Transforms of Yukawa and Slater functions, the hydrogenic form factor and a screened ion

Conventions. The Fourier transform in three dimensions and its inverse are

FT[f](k) = ∫ f(r) exp(−ik·r) d³r,
f(r) = (2π)⁻³ ∫ FT[f](k) exp(ik·r) d³k.

In a dot product k and r are vectors; elsewhere they are lengths. With this convention FT[δ] = 1 and FT[∇²f] = −k² FT[f], and a convolution becomes a plain product. The wave number is called q when the function is a density or a potential. Units are SI, e > 0 is the elementary charge, m is the electron mass, and a₀ = 4πε₀ħ²/(me²) is the Bohr radius. The decay constants a, b, c and κ are real and positive.

Problem 1. From three dimensions to one

Reduce the transform of an absolutely integrable, spherically symmetric function f(r) to a single integral. Find its behaviour at small and at large k.

Solution.

Where the sine comes from. Put the polar axis along k and let μ be the cosine of the polar angle. The angular integral is 2π ∫ exp(−ikrμ) dμ over −1 ≤ μ ≤ 1, which equals 4π sin(kr)/(kr). Hence

FT[f](k) = (4π/k) ∫₀^∞ r f(r) sin(kr) dr.   (1)

The transform depends on the length of k alone, and it is real when f is real.

What small k measures. Let f be a non-negative density of unit integral with a finite fourth moment. Inserting sin(kr)/(kr) = 1 − k²r²/6 + O(k⁴r⁴) gives

FT[f](k) = 1 − k²⟨r²⟩/6 + O(k⁴),   (2)

where ⟨r²⟩ = ∫ r² f d³r.

What large k measures. Put g = r f. Suppose that g is smooth for r ≥ 0, with one-sided derivatives at the origin, and that g and its derivatives decay exponentially. Two integrations by parts give

∫₀^∞ g sin(kr) dr = g(0)/k − (1/k²) ∫₀^∞ g″ sin(kr) dr.

Applying the same rule to the remaining integral, twice over, yields

FT[f](k) = 4π g(0)/k² − 4π g″(0)/k⁴ + O(k⁻⁶).   (3)

A 1/r singularity of f makes g(0) nonzero and produces a k⁻² tail. If f is finite at the origin, then g(0) = 0 and g″(0) = 2f′(0), so the k⁻⁴ term is −8π f′(0)/k⁴.

Problem 2. The Yukawa function

Transform Y(r) = exp(−ar)/r, and recover Y from the result.

Solution.

Why the singularity does no harm. The volume element 4πr² dr outweighs the factor 1/r, and ∫ Y d³r = 4π/a² is finite. Equation (1) therefore applies, with r Y = exp(−ar). Write the sine as the imaginary part of exp(ikr):

∫₀^∞ exp(−ar) sin(kr) dr = Im[1/(a − ik)] = k/(k² + a²).

The upper limit contributes nothing because a > 0. Multiplying by 4π/k gives

FT[exp(−ar)/r] = 4π/(k² + a²).   (4)

At k = 0 this is the volume integral 4π/a². At large k it has the tail 4π/k² required by (3) with g(0) = 1.

In what sense the inverse exists. The function (4) is not absolutely integrable over k space, but it is square-integrable. By Plancherel's theorem the inverse is then the limit of integrals over balls of growing radius. For r > 0 the angular integration of Problem 1 turns this limit into

(2/(πr)) ∫₀^∞ k sin(kr)/(k² + a²) dk = (1/(πr)) Im ∫ k exp(ikr)/(k² + a²) dk,

where the last integral runs over the whole real axis. Since k/(k² + a²) tends to zero at large complex k, Jordan's lemma allows the contour to be closed in the upper half plane. The pole at k = ia has residue exp(−ar)/2, so the integral is iπ exp(−ar), and Y is recovered. The distance of the pole from the real axis is the decay constant in real space.

Problem 3. The Yukawa function as a distribution

Find the differential equation that Y obeys in all space, including the origin. Then take the limit a → 0.

Solution.

Where the delta function comes from. Multiply (4) by k² + a². The right side becomes 4π, which is FT[4πδ], and the factor k² is the transform of −∇². Thus

(−∇² + a²) exp(−ar)/r = 4π δ(r).   (5)

Why no homogeneous solution is added. The difference of two tempered solutions has a transform that vanishes when multiplied by k² + a². The reciprocal of this factor is smooth and has bounded derivatives for real k, so the transform itself vanishes. Hence Y/(4π) is the unique tempered Green's function of −∇² + a².

What the Coulomb transform means. For 1/r the integral in (1) is ∫₀^∞ sin(kr) dr, which does not converge. Pair (4) instead with a smooth, rapidly decreasing test function χ(k). For every a the integrand is bounded by 4π|χ|/k², which is integrable in three dimensions. Dominated convergence lets a tend to zero under the integral, and the bound Y ≤ 1/r does the same in real space. The Fourier transform is continuous on tempered distributions, so

FT[1/r] = 4π/k².   (6)

Why no delta function forms at k = 0. The peak value 4π/a² diverges, but the integral of (4) over a ball of radius η is at most 16π²η for every a. This weight vanishes as the ball shrinks.

Problem 4. Slater functions by differentiation

Obtain the transforms of exp(−ar), r exp(−ar) and r² exp(−ar) from (4). Find the limit of the first as a → 0.

Solution.

Why the derivative may pass under the integral. The operation −∂/∂a multiplies exp(−ar)/r by r. Fix any η > 0. For a ≥ η the differentiated Fourier integrand is bounded in modulus by exp(−ηr), which is integrable and independent of a. Differentiation and integration may therefore be exchanged. Each further derivative adds a factor r to the bound, which stays integrable.

Where the sign goes. The derivative of 1/(k² + a²) is −2a/(k² + a²)², and its minus sign cancels that of −∂/∂a. Applying the operation once, twice and three times to (4) gives

FT[exp(−ar)] = 8πa/(k² + a²)²,   (7)

FT[r exp(−ar)] = 8π(3a² − k²)/(k² + a²)³,

FT[r² exp(−ar)] = 96πa(a² − k²)/(k² + a²)⁴.   (8)

Setting k = 0 in (7) and (8) gives the volume integrals 8π/a³ and 96π/a⁵, which will serve as normalisations.

Why the limit is not zero. For each k > 0 the right side of (7) vanishes as a → 0. Its integral over k space, however, is

32π²a ∫₀^∞ k² dk/(k² + a²)² = 32π²a · π/(4a) = (2π)³

for every a. Moreover, (7) is a⁻³ times a fixed, positive, integrable function of k/a, so this weight contracts onto the origin. The limit is (2π)³δ(k), the transform of the constant 1 to which exp(−ar) tends.

Problem 5. The hydrogenic form factor

The form factor of a one-electron density n(r) of unit integral is F(q) = FT[n](q). Find it for the 1s state of a nonrelativistic electron bound to a fixed point nucleus of charge Ze. Find it also for a spherical shell built from nodeless orbitals with radial factor r exp(−ζr/a₀).

Solution.

Why F is the factor that matters. The potential of a cloud is the convolution of its density with the potential of a point charge. Its transform is therefore F(q) times that of the point charge.

Where the 2 in 2Z comes from. The orbital is ψ = (Z³/(πa₀³))^(1/2) exp(−Zr/a₀), and squaring it doubles the exponent. With the label K for the 1s shell,

n_K(r) = (b³/(8π)) exp(−br),  b = 2Z/a₀.

Equation (7) with a = b gives

F_K(q) = b⁴/(q² + b²)² = [1 + (qa₀/(2Z))²]⁻².   (9)

Which function is transformed. The transform of the orbital follows from (7) with a = Z/a₀ and is proportional to [1 + (qa₀/Z)²]⁻². It has the shape of (9) on half the wave-number scale. Its square, which is proportional to the momentum density, carries the power −4. Squaring and transforming do not commute, and the form factor requires the squaring first.

Reading the curve. F_K(0) = 1 counts the electron. The expansion F_K = 1 − 2q²/b² + O(q⁴), compared with (2), gives ⟨r²⟩ = 12/b² = 3a₀²/Z². The form factor falls to 1/2 at q = b(√2 − 1)^(1/2) = 0.644 b. Its tail b⁴/q⁴ agrees with (3), because n_K′(0) = −b⁴/(8π). The tail thus measures the cusp of the density at the nucleus.

The nodeless shell. With the label L, the normalised spherical density is

n_L(r) = (c⁵/(96π)) r² exp(−cr),  c = 2ζ/a₀,

and (8) gives

F_L(q) = c⁶(c² − q²)/(q² + c²)⁴.   (10)

Here F_L = 1 − 5q²/c² + O(q⁴), so ⟨r²⟩ = 30/c². The slope n_L′(0) is zero, the q⁻⁴ term of (3) is absent, and the tail is −c⁶/q⁶. F_L changes sign at q = c, so a positive density need not have a positive form factor.

Problem 6. Thomas–Fermi screening

An external charge density e s(r) is added to a uniform electron gas of density n₀ with a rigid neutralising background. Find the potential φ and the induced electron density δn in the linear Thomas–Fermi model.

Solution.

The premises. The electrons are nonrelativistic, are at zero temperature, and interact through the mean electrostatic potential alone. The potential is taken to vary slowly over a Fermi wavelength, so that each volume element holds a uniform Fermi gas. With two spin states, the undisturbed gas has

k_F = (3π²n₀)^(1/3),  E_F = ħ²k_F²/(2m).

Why a positive potential gathers electrons. An electron has potential energy −eφ, and φ vanishes far away. In equilibrium the electrochemical potential is uniform, so the local Fermi kinetic energy is E_F + eφ. The local density is then n₀(1 + eφ/E_F)^(3/2). Under the further premise |eφ| ≪ E_F, the first-order change is

δn = (3n₀/(2E_F)) eφ.   (11)

The linear model is defined by imposing (11) at every point.

How the Yukawa operator arises. Poisson's equation reads −ε₀∇²φ = e s − e δn. Write φ = e u/(4πε₀), so that u = 1/r for an unscreened unit charge. Moving the induced term to the left gives

(−∇² + κ²) u = 4π s,  κ² = 3n₀e²/(2ε₀E_F) = 4k_F/(πa₀).   (12)

The second form of κ² follows from n₀ = k_F³/(3π²) and the definition of a₀. Equation (11) becomes δn = κ²u/(4π), and the transforms are

FT[u] = 4π FT[s]/(q² + κ²),  FT[δn] = κ² FT[s]/(q² + κ²).   (13)

Why the screening is complete. At q = 0 the second relation says ∫ δn d³r = ∫ s d³r. The induced electrons cancel the external charge, whatever its shape.

The point ion. For s = Z_v δ(r), equation (5) gives

u = Z_v exp(−κr)/r.   (14)

The screening cloud is then itself a Yukawa function. Its form factor per electron is κ²/(q² + κ²), and (2) gives it ⟨r²⟩ = 6/κ².

Problem 7. The screened potential of an extended cloud

Solve (12) for s = n_K and for s = n_L, with b > κ and c > κ. Call the solutions G_K and G_L.

Solution.

Why no new integral is needed. By (9) and (13), FT[G_K] is 4π times a rational function of q². Its partial fractions are

b⁴/[(q² + κ²)(q² + b²)²] = A_K/(q² + κ²) − A_K/(q² + b²) − [b⁴/(b² − κ²)]/(q² + b²)²,

with A_K = b⁴/(b² − κ²)². The first and last coefficients come from setting q² = −κ² and q² = −b². The middle one is −A_K because the left side has no q⁻² tail.

The first two terms are inverted by (4). The last is inverted by (7), which says that 4π/(q² + b²)² is the transform of exp(−br)/(2b). Thus

G_K = A_K [exp(−κr) − exp(−br)]/r − b³ exp(−br)/[2(b² − κ²)].   (15)

The two 1/r singularities cancel, leaving G_K(0) = b³/[2(b + κ)²].

Which factor stays outside the derivative. The density n_L is c⁵/(96π) times ∂²/∂c² of exp(−cr), and exp(−cr) is 8π/c³ times the 1s density with b replaced by c. The operator in (12) does not contain c. Therefore

G_L = (c⁵/12) ∂²/∂c² [G_K/c³],

with b replaced by c in G_K. Put D = c² − κ², p = c/D² and h = 1/(2D). The bracket is then p[exp(−κr) − exp(−cr)]/r − h exp(−cr). The derivatives with respect to c are h′ = −p, p′ = −(3c² + κ²)/D³ and p″ = 12c(c² + κ²)/D⁴. The product rule gives

G_L = A_L [exp(−κr) − exp(−cr)]/r − c⁵ [(3c² + κ²)/(4D³) + cr/(4D²) + r²/(24D)] exp(−cr),   (16)

with A_L = c⁶(c² + κ²)/D⁴. This function is also finite at the origin.

What survives at large r. Since b and c exceed κ, the slowest term in each solution is A exp(−κr)/r. Comparison with (9) and (10) shows that A_K = F_K(iκ) and A_L = F_L(iκ). The amplitude is the form factor at the pole of the screened propagator 1/(q² + κ²). Setting k = iκ in (1) gives

A = ∫ n(r) [sinh(κr)/(κr)] d³r,   (17)

which converges under the same conditions on b and c. Since sinh x > x for x > 0, the amplitude A exceeds 1. In this linear model each of the densities n_K and n_L therefore produces a larger potential at large distance than the same charge placed at its centre.

Problem 8. A screened aluminium ion in a model metal

Place an aluminium nucleus, Z = 13, in an electron gas of assumed density n₀ = 1.8 × 10²³ cm⁻³. Give it an assumed rigid core of N_K = 2 electrons with the hydrogenic density n_K for the full nuclear charge, and N_L = 8 electrons with the density n_L and an assumed exponent ζ = 4.5. Find the screened potential in reciprocal and in real space, and compare it with that of a point ion of the same net charge. All numbers that follow belong to this model.

Solution.

The scales. The net charge number is Z_v = Z − N_K − N_L = 3. The gas has k_F = 1.75 Å⁻¹ and E_F = 11.6 eV. Equation (12) gives κ = 2.05 Å⁻¹, or a screening length 1/κ = 0.488 Å. The core exponents are b = 49.1 Å⁻¹ and c = 17.0 Å⁻¹. Both exceed κ, as Problem 7 requires. The root-mean-square radii are 0.0705 Å for the K shell, 0.322 Å for the L shell and 1.19 Å for the screening cloud of a point ion.

Reciprocal space. The source is s = Zδ − N_K n_K − N_L n_L, with minus signs because the core electrons are negative. By (13),

FT[φ](q) = e Q(q)/[ε₀(q² + κ²)],  Q(q) = Z − N_K F_K(q) − N_L F_L(q).   (18)

The point ion has the constant Z_v in place of Q(q). Equations (9) and (10) give these values:

At q = 0: F_K = 1, F_L = 1, Q = 3.
At q = k_F: F_K = 0.9975, F_L = 0.9488, Q = 3.41.
At q = 2k_F: F_K = 0.9900, F_L = 0.8119, Q = 4.53.
At q = c: F_K = 0.7974, F_L = 0, Q = 11.41.
At q = b: F_K = 1/4, F_L = -0.0010, Q = 12.51.

As q → ∞ both form factors vanish and Q tends to the nuclear charge number Z.

Which wave numbers the Fermi surface samples. The matrix element of φ between two plane waves is proportional to FT[φ] at the difference of their wave vectors. Two states on the Fermi sphere separated by an angle θ have q = 2k_F sin(θ/2), which is at most 2k_F. For reversal of direction the matrix element is Q(2k_F)/Z_v = 1.51 times that of the point ion. Of the excess Q − Z_v, the K shell supplies N_K(1 − F_K) = 0.020 and the L shell supplies N_L(1 − F_L) = 1.51.

Real space. Superposing (5), (15) and (16) gives

φ(r) = (e/(4πε₀)) [Z exp(−κr)/r − N_K G_K(r) − N_L G_L(r)].   (19)

Near the origin G_K and G_L are finite, so the bracket behaves as Z/r. At large r it approaches Z* exp(−κr)/r, with

Z* = Q(iκ) = Z − N_K A_K − N_L A_L.

Here A_K = 1.0035 and A_L = 1.0757, which gives Z* = 2.39. The values of eφ from (19), with those of the point ion (14) beside them, are:

At r = 0.2 Å: 275 eV, against 143 eV.
At r = 0.5 Å: 27.1 eV, against 31.0 eV.
At r = 1 Å: 4.43 eV, against 5.56 eV.
At r = 2 Å: 0.285 eV, against 0.358 eV.

At the last radius the ratio of the two has reached its limit Z*/Z_v = 0.796 to the figures shown.

What charge would a screened point ion need to reproduce the potential (19) at a given distance? The plot shows this apparent charge number, r u(r) exp(κr), for κ = 2.05 Å⁻¹ and ζ = 4.5, with and without the L-shell term. The K shell alone lowers it from Z = 13 to 10.99, while the full core takes it through the point-ion value Z_v = 3 at r = 0.40 Å and down to the limit Z* = 2.39.

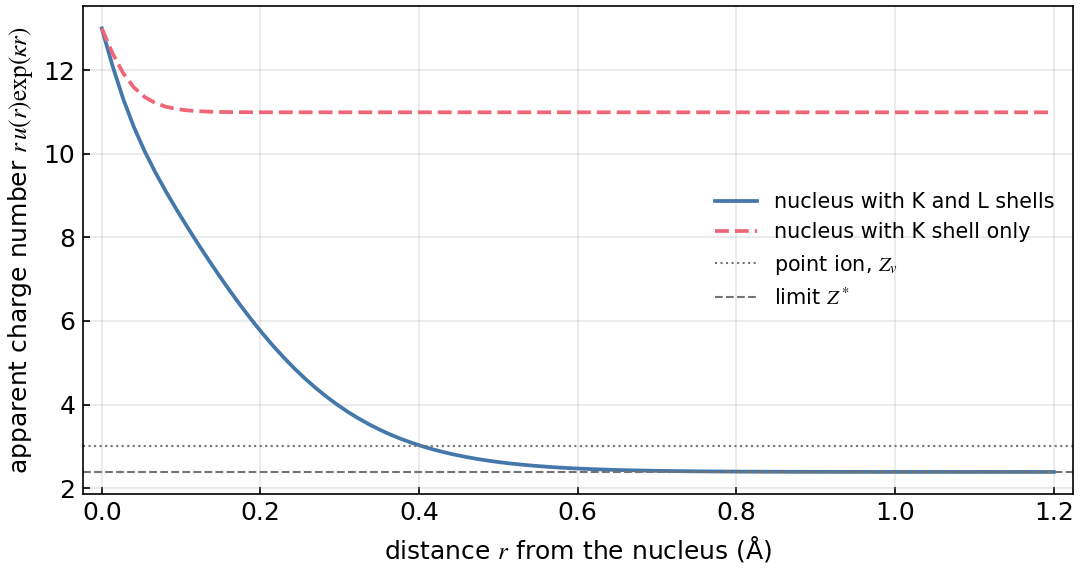

Why Q lies above Z_v while Z* lies below it. For real q > 0 each form factor is an average of sin(qr)/(qr) over a positive density and is less than 1, so Q(q) > Z_v. At q = iκ it is the average (17) and is greater than 1, so Z* < Z_v. Both statements concern the same function Q, taken on the real and on the imaginary axis.

What the premise of linearity covers. Equation (19) gives eφ = E_F at r = 0.705 Å, and eφ diverges as r → 0. The condition |eφ| ≪ E_F is therefore not met in the core, where (11) holds by the definition of the model. The amplitude Z* is a result of that linear model.

Where the screening electrons are. The density δn = κ²u/(4π) integrates to Z_v by (13). By (4) at zero wave number, the term Z* exp(−κr)/r of u accounts for Z* = 2.39 of these electrons. The terms in exp(−br) and exp(−cr), which decay on the scale of the core, hold the remaining 0.61. Together they make up the 3 electrons that neutralise the ion.